Appendix A. Zero-point pressure in a Mie–Grüneisen pressure scale for NaCl

A.1 Conventions and model

A pressure scale turns a lattice parameter a and a temperature T into a pressure P. Extensive quantities, including sums over modes, are per formula unit. This unit has n = 2 ions and, in the rock-salt structure, the volume V = a³/4. The Boltzmann constant is k.

The vibrational energy E(V,T) includes the zero-point energy E_zp(V) = E(V,0). The thermally excited part is E_ex = E − E_zp. The cold curve P_c(V) is the isotherm P(V,0). The static pressure is P_st(V) = −dU₀/dV, where U₀ is the energy of the crystal with its nuclei fixed at their lattice sites.

The model gives NaCl a Debye spectrum: 3n modes, with a density proportional to ω² up to the cutoff kΘ(V)/ħ. Its energies are

(A1) E_zp = (9/8) n k Θ,  E_ex = 3 n k T D(Θ/T),  D(x) = (3/x³) ∫₀ˣ t³/(eᵗ − 1) dt.

The Debye temperature is assumed to follow

(A2) Θ(V) = Θ_R exp[γ_R (1 − V/V_R)],

with assumed parameters Θ_R = 320 K and γ_R = 1.6. Then γ(V) = −d ln Θ/d ln V = γ_R V/V_R, and γ/V = γ_R/V_R is independent of volume.

The reference isotherm lies at T_R = 300 K. Its zero of pressure is placed at the compiled lattice constant 5.64 Å (300 K; Wikipedia), so V_R = 44.9 Å³. The compiled elastic constants C11 = 49.5 GPa and C12 = 13.11 GPa (300 K; X. Wang et al. 2016) give B_R = (C11 + 2 C12)/3 = 25.2 GPa, which the model takes as the isothermal bulk modulus at V_R. With a bulk modulus B_R + B′P along this isotherm and an assumed B′ = 5, integration gives

(A3) P_R(V) = (B_R/B′) [(V_R/V)^B′ − 1].

Removing the thermally excited pressure gives the cold curve:

(A4) P_c(V) = P_R(V) − (γ/V) E_ex(V,T_R).

Section A.5 derives this relation. The scale is applied to an illustrative reading, a = 5.40 Å at T = 500 K. Here V/V_R = 0.878 and Θ = 389 K.

A.2 A wrong attempt

The argument in this section is wrong, and so is its result.

Each mode i contributes γ_i ħω_i (n_i + 1/2)/V to the pressure, where n_i is its Bose occupation and γ_i = −d ln ω_i/d ln V. With one common γ, the sum is γE/V. The pressure without heat is the cold curve. Adding the two gives

(W1) P = P_c(V) + γ E(V,T)/V.  [wrong]

For the reading above, P_c = 4.115 GPa and γE/V = 1.522 GPa, so the attempt reports P = 5.637 GPa.

A.3 The symptom

Let T go to zero at fixed V. Every n_i vanishes, E tends to E_zp, and (W1) tends to P_c + γE_zp/V. But P_c is by definition the pressure at T = 0, so for γE_zp ≠ 0 the formula contradicts its own first term.

The same fault appears at the reference point. At V = V_R and T = T_R the pressure is zero by construction, yet (W1) returns 0.355 GPa.

The temperature slope at fixed volume does not reveal the fault. The surplus γE_zp/V depends on V alone and drops out of (∂P/∂T)_V.

A.4 The faulty line

The fault lies in (W1), where the two terms are joined. The mode sum γE/V is correct, and so is the cold curve. The cold curve, however, already contains the zero-point pressure, and the 1/2 in n_i + 1/2 supplies it again. The full energy E belongs with P_st; the excited energy E_ex belongs with P_c.

A.5 The mended derivation

In the quasi-harmonic description the modes are harmonic at each volume, and their frequencies depend on V alone. The Helmholtz energy is

(A5) F = U₀(V) + Σ_i [ħω_i/2 + kT ln(1 − exp(−ħω_i/kT))].

The derivative of the bracket with respect to ω_i is ħ(n_i + 1/2), where n_i = 1/[exp(ħω_i/kT) − 1]. Since dω_i/dV = −γ_i ω_i/V, the pressure P = −(∂F/∂V)_T is

(A6) P = −dU₀/dV + (1/V) Σ_i γ_i ħω_i (n_i + 1/2).

In the Debye model every frequency is a fixed fraction of kΘ(V)/ħ. The vibrational part of F therefore has the form F_vib = T f(x) with x = Θ(V)/T. Two derivatives follow:

E = F_vib − T (∂F_vib/∂T)_V = Θ f′(x),

−(∂F_vib/∂V)_T = −f′(x) dΘ/dV = (γ/V) Θ f′(x).

Comparing them gives the Mie–Grüneisen equation with the static curve as its first term:

(A7) P = P_st(V) + γ(V) E(V,T)/V.

At T = 0 this becomes

(A8) P_c(V) = P_st(V) + γ E_zp/V.

Subtracting (A8) from (A7) removes P_st and leaves the form that belongs with the cold curve:

(A9) P = P_c(V) + (γ/V) [E(V,T) − E_zp(V)] = P_c(V) + γ E_ex(V,T)/V.

Setting T = T_R in (A9) and solving for P_c gives (A4).

At fixed volume the total internal energy U₀ + E changes by dE, so (A7) yields γ = V(∂P/∂E)_V for T > 0. With C_V = (∂E/∂T)_V, it also yields (∂P/∂T)_V = γC_V/V. Independently of the Debye form, the cyclic rule for P, V and T gives (∂P/∂T)_V = αB_T, where α = (1/V)(∂V/∂T)_P and B_T = −V(∂P/∂V)_T. Hence γ = αB_T V/C_V.

A.6 Size of the error at 500 K

Subtracting (A9) from (W1) gives the error

(A10) ΔP = γ E_zp/V = (9/8) n k γ Θ/V.

It is positive for γ > 0 and, at a given volume, the same at every temperature. The table resolves the reading a = 5.40 Å, T = 500 K into its parts, in GPa, each rounded separately.

Contribution | static start (A7) | cold start (A9) | wrong (W1)
Starting curve | 3.684 | 4.115 | 4.115
Zero-point term added | 0.431 | none | 0.431
Thermally excited term | 1.091 | 1.091 | 1.091
Total | 5.206 | 5.206 | 5.637

The mended pressure is 5.206 GPa. The wrong attempt exceeds it by ΔP = 0.431 GPa, or 8.3 percent. This surplus is 0.77 times the pressure rise that the model gives for heating from 300 K to 500 K at the same volume.

The wrong pressure stays above the mended one by the same 0.431 GPa at every temperature in the figure, which shows (W1) and (A9) against T at the fixed lattice parameter a = 5.40 Å. Toward T = 0 the mended curve settles on the cold pressure P_c, marked by the horizontal line, while the wrong curve levels off above it.

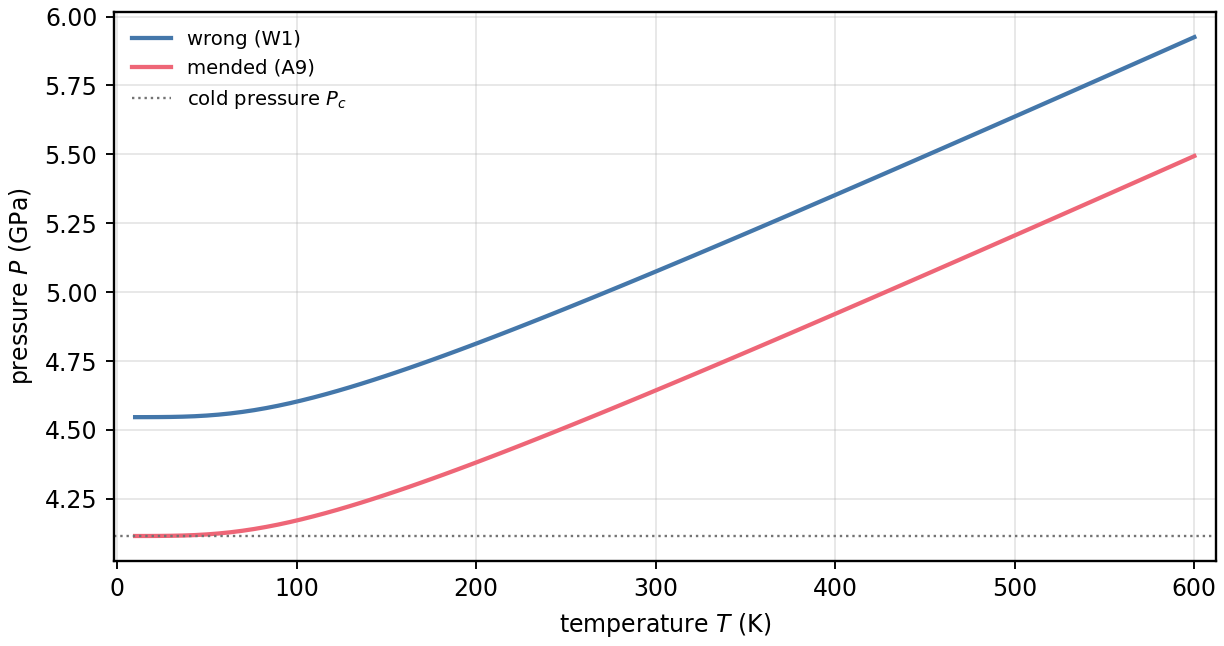

In this model γ/V is constant, so ΔP is proportional to Θ(V). It therefore grows on compression, from 0.355 GPa at V_R to 0.431 GPa at the volume of the reading. A constant shift of the pressure zero, chosen to remove the error at V_R, would leave 0.077 GPa of it at the reading.